\section*{The newest layer of an AlGaAs film: a derivative with respect to what?}

An ellipsometer watches a film grow and reports one complex number at each moment, the pseudo-permittivity $e=\langle\varepsilon\rangle$. The task is to find the permittivity $\varepsilon_f$ of the newest layer from $e$ and its rate of change, and from $\varepsilon_f$ the aluminium fraction $x$. Cover the text below each \textbf{Predict} prompt until you have written down an answer.

\subsection*{Conventions and the model run}

Fields vary as $\exp(-i\omega t)$, so absorption gives $\operatorname{Im}\varepsilon>0$. The ambient has permittivity 1, all media are isotropic and nonmagnetic, and all interfaces are flat. The vacuum wavelength is $\lambda$, the angle of incidence is $\phi$ with $0<\phi<90^\circ$, and $h$ is the grown thickness. Write $S=\sin^2\phi$, $c=\cos\phi$ and $k_0=2\pi/\lambda$. With $\rho=r_p/r_s$, and signs such that $\rho=-1$ for a half-space at normal incidence, the pseudo-permittivity is
\begin{equation}
e=S\left[1+\tan^2\phi\left(\frac{1-\rho}{1+\rho}\right)^2\right].
\label{eq:pseudo}
\end{equation}

The run is synthetic. A model AlGaAs layer starts to grow on a homogeneous model GaAs substrate at $v=dh/dt=0.2$ nm/s, observed at $\lambda=480$ nm and $\phi=70^\circ$. The substrate permittivity is assumed to be $e=18+6\,i$, and the permittivity of the alloy is assumed to be linear in composition:
\begin{equation}
\varepsilon_f(x)=e-x\,s,\qquad s=8+5\,i,\qquad 0\le x\le 1 .
\label{eq:map}
\end{equation}
The layer is given $x_0=0.3$, so a sound analysis must return this value. At the start of growth the record shows $\dot e=de/dt$ with real part $-0.0416$ s$^{-1}$ and imaginary part $0.0467$ s$^{-1}$.

\subsection*{Wrong attempt: this answer is false}

The attempt starts from the virtual-interface equation, which treats the buried sample as a half-space of permittivity $e$:
\begin{equation}
\varepsilon_f^2-(1+e-K)\,\varepsilon_f+e=0,
\qquad
K=\frac{\lambda\,(e-1)}{4\pi i\,e\sqrt{e-S}}\,\frac{de}{dh}.
\label{eq:vi}
\end{equation}
The record supplies a derivative of $e$, and the attempt inserts it with $\lambda$ in nanometres and time in seconds:
\begin{equation}
K_{\mathrm{wrong}}=\frac{\lambda\,(e-1)}{4\pi i\,e\sqrt{e-S}}\,\dot e
\;\longrightarrow\; 0.446+0.290\,i .
\label{eq:wrong}
\end{equation}
The root that tends to $e$ as $K\to0$ is then $17.5+5.70\,i$. The composition is read from \eqref{eq:map} as the real part of $(e-\varepsilon)/s$, and the attempt reports $x=0.0595$.

\textbf{Predict.} The imaginary part of $(e-\varepsilon)/s$ should vanish for a layer that obeys \eqref{eq:map}. Will it expose the mistake?

It does not. Its magnitude here is below $1/1000$, so the false permittivity lies within that margin of the assumed composition line. The answer looks like a sound reading of a layer with less aluminium.

\subsection*{The symptom}

\textbf{Predict.} Repeat the attempt with $\lambda$ in {\aa}ngstr\"oms and time still in seconds. What happens to $x$?

The number standing for $\lambda$ grows tenfold, while $\dot e$ in s$^{-1}$ keeps its value. Hence $K_{\mathrm{wrong}}$ grows tenfold, and the same record now gives $x=0.609$ instead of $0.0595$. A composition cannot depend on the unit of length, so the calculation contains a fault.

The units locate it. In \eqref{eq:vi} the terms $1$, $e$ and $K$ are added, so $K$ must be a pure number. The product $\lambda\,de/dh$ is one, but $\lambda\,\dot e$ is a velocity.

\subsection*{The faulty line}

The fault is in \eqref{eq:wrong}: $\dot e$ stands where $de/dh$ belongs. By the chain rule,
\begin{equation}
\frac{de}{dt}=\frac{de}{dh}\,\frac{dh}{dt}
\quad\Longrightarrow\quad
\frac{de}{dh}=\frac{\dot e}{v},\qquad v\neq0 .
\label{eq:chain}
\end{equation}
The derivation of \eqref{eq:vi} shows why thickness is the variable that enters.

\subsection*{The mended derivation}

\textbf{Step 1: follow the surface fields.} Let $z$ point into the sample. For $s$ polarization use the tangential electric field $E$, for $p$ polarization the tangential magnetic field $H$, and define
\begin{equation}
Y=\frac{E'}{ik_0E},\qquad Z=\frac{H'}{ik_0\,\varepsilon H},
\end{equation}
where the prime is $d/dz$. Both are continuous across interfaces, because the tangential fields are. Matching to the incident and reflected waves in the ambient gives
\begin{equation}
r_s=\frac{c-Y}{c+Y},\qquad r_p=\frac{c-Z}{c+Z}.
\end{equation}
Insertion in \eqref{eq:pseudo} yields
\begin{equation}
e=S+W^2,\qquad W=\frac{S\,(Y-Z)}{YZ-c^2}.
\label{eq:W}
\end{equation}

\textbf{Predict.} In the film, $E''=-k_0^2(\varepsilon_f-S)E$, and $H$ obeys the same equation. Growth moves the surface towards negative $z$. What are $dY/dh$ and $dZ/dh$?

Differentiate the definitions, use the wave equation, and set $d/dh=-d/dz$ at the surface:
\begin{align}
\frac{dY}{dh}&=ik_0\left[Y^2-(\varepsilon_f-S)\right],\\
\frac{dZ}{dh}&=ik_0\left[\varepsilon_fZ^2-\frac{\varepsilon_f-S}{\varepsilon_f}\right].
\end{align}
Time appears in neither equation. The optical response is driven by added thickness.

\textbf{Step 2: insert the virtual interface.} The pseudo-substrate premise replaces the buried sample by a half-space of permittivity $e$. With $q=\sqrt{e-S}$ and $\operatorname{Im}q\ge0$, this fixes $Y=q$ and $Z=q/e$ just below the new layer. In the present run the buried sample is a homogeneous substrate, so the premise holds at the start of growth. The two slopes become
\begin{align}
\frac{dY}{dh}&=ik_0(e-\varepsilon_f),\\
\frac{dZ}{dh}&=-\frac{ik_0(e-\varepsilon_f)}{e}\left[1-\frac{S(e+\varepsilon_f)}{e\,\varepsilon_f}\right].
\end{align}

\textbf{Step 3: differentiate $W$.} From \eqref{eq:W},
\begin{equation}
\frac{dW}{dh}=S\,\frac{(Z^2-c^2)\,\dfrac{dY}{dh}+(c^2-Y^2)\,\dfrac{dZ}{dh}}{(YZ-c^2)^2}.
\end{equation}
For the half-space values,
\begin{equation}
YZ-c^2=\frac{S(e-1)}{e},\quad
c^2-Y^2=1-e,\quad
Z^2-c^2=\frac{(e-1)\left[S(e+1)-e\right]}{e^2}.
\end{equation}
The terms without $S$ in the numerator cancel, which leaves
\begin{equation}
\frac{dW}{dh}=ik_0\,\frac{e\,(e-\varepsilon_f)(\varepsilon_f-1)}{\varepsilon_f\,(e-1)} .
\end{equation}
Since $W=q$ for the half-space, $de/dh=2q\,dW/dh$, or
\begin{equation}
\frac{de}{dh}=\frac{4\pi i}{\lambda}\sqrt{e-S}\;
\frac{e\,(e-\varepsilon_f)(\varepsilon_f-1)}{\varepsilon_f\,(e-1)} .
\label{eq:slope}
\end{equation}

\textbf{Predict.} Which combination of $e$ and $\varepsilon_f$ equals $K$?

Move the known factors in \eqref{eq:slope} to the left:
\begin{equation}
K=\frac{(e-\varepsilon_f)(\varepsilon_f-1)}{\varepsilon_f}.
\label{eq:K}
\end{equation}
Multiplication by $\varepsilon_f$ and collection of terms reproduces the quadratic in \eqref{eq:vi}. With \eqref{eq:chain}, its coefficient in terms of the recorded rate is
\begin{equation}
K=\frac{\lambda\,(e-1)}{4\pi i\,e\sqrt{e-S}}\,\frac{\dot e}{v}.
\label{eq:right}
\end{equation}

\textbf{Step 4: choose the root.} At $K=0$ the quadratic factors into $(\varepsilon_f-e)(\varepsilon_f-1)=0$. By \eqref{eq:map}, $\varepsilon_f\to e$ as $x\to0$, and then $K\to0$ by \eqref{eq:K}, so the wanted root is the one that starts at $e$; the other starts at the ambient value 1. For the present numbers it is
\begin{equation}
\varepsilon_f=\tfrac12\left[A+\sqrt{A^2-4e}\,\right],\qquad A=1+e-K,
\label{eq:root}
\end{equation}
with the square root of positive real part. To verify the continuity, increase $K$ from zero along a straight line. Then $\operatorname{Re}A$ stays at or above its smaller end value $m$, and $|\operatorname{Im}A|$ stays at or below its larger end value $M$, so that for $m>0$
\begin{equation}
\operatorname{Re}(A^2-4e)\ge m^2-M^2-4\operatorname{Re}e .
\end{equation}
The right-hand side is positive for the largest $K$ used here, the false one in {\aa}ngstr\"oms. The other two values of $K$ are smaller positive multiples of it and lie on the same line. The square root therefore never changes branch, and it equals $e-1$ at $K=0$.

\textbf{Step 5: insert the record.} Equation \eqref{eq:right} gives $K=2.23+1.45\,i$, a pure number. Equation \eqref{eq:root} gives $\varepsilon_f=15.6+4.50\,i$, and \eqref{eq:map} returns $x=0.300$, the composition put into the run.

\subsection*{The size of the error}

\textbf{Predict.} The slip multiplies $K$ by the bare number $u=v/(1\ \mathrm{nm/s})$. To first order in $K$, what does it do to the composition?

Differentiate the quadratic at $K=0$, $\varepsilon_f=e$:
\begin{equation}
\varepsilon_f=e-\frac{e}{e-1}\,K+O(K^2),\qquad e\neq1 .
\end{equation}
To this order the departure from $e$ is proportional to $K$, and the slip multiplies the composition by $u$. Without the expansion, \eqref{eq:K} written for the false permittivity $\varepsilon_w$ and for the true $\varepsilon_f$ gives
\begin{equation}
\frac{e-\varepsilon_w}{s}=u\,x_0\,
\frac{1-1/\varepsilon_f}{1-1/\varepsilon_w}.
\label{eq:error}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Derivative inserted & $x$ & error in $x$\\
\hline
$\dot e$, lengths in nm & $0.0595$ & $-0.240$\\
$\dot e$, lengths in {\aa}ngstr\"oms & $0.609$ & $0.309$\\
$\dot e/v$, any unit of length & $0.300$ & 0
\end{tabular}
\end{center}

In nanometres the slip understates the aluminium fraction by $80.2$\% of its value. In {\aa}ngstr\"oms it overstates it by $103$\%. These figures belong to the model run with its assumed permittivities.

\textbf{Predict.} At which growth rate would the wrong attempt in nanometres and seconds return the right composition?

At 1 nm/s, because then $u=1$ and \eqref{eq:wrong} has the same numerical value as \eqref{eq:right}. A correct composition from a run at that rate therefore does not show that the division by $v$ was made. Changing the unit of length does: the result stays fixed if $\dot e$ was divided by $v$ in matching units, and it shifts if the division was left out.

The two curves cross at 1 nm/s: below this rate the wrong attempt returns too little aluminium, above it too much. They show the composition obtained with $\dot e$ (lengths in nanometres, time in seconds) and with $\dot e/v$ as the growth rate varies, for a layer with $x_0=0.3$ at $\lambda=480$ nm and $\phi=70^\circ$, with the assumed permittivities unchanged. The result with $\dot e/v$ stays at $x_0$ for every rate, and the vertical line marks the rate of the model run.

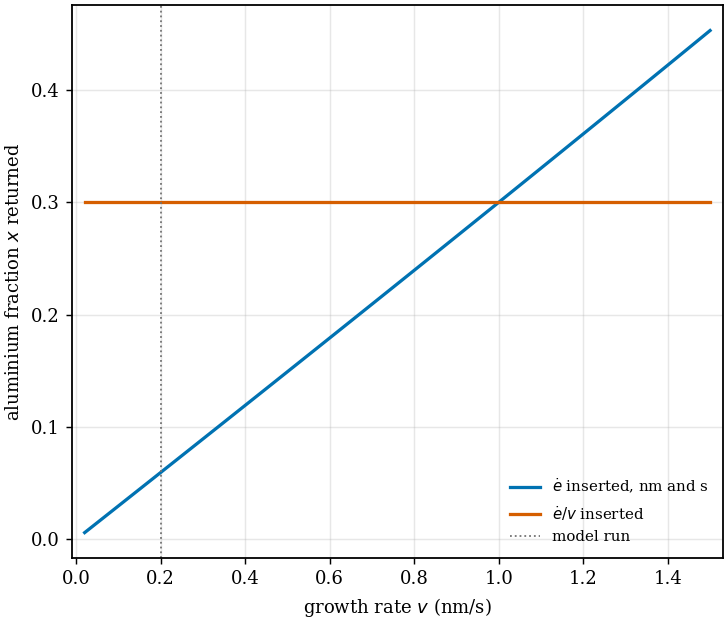

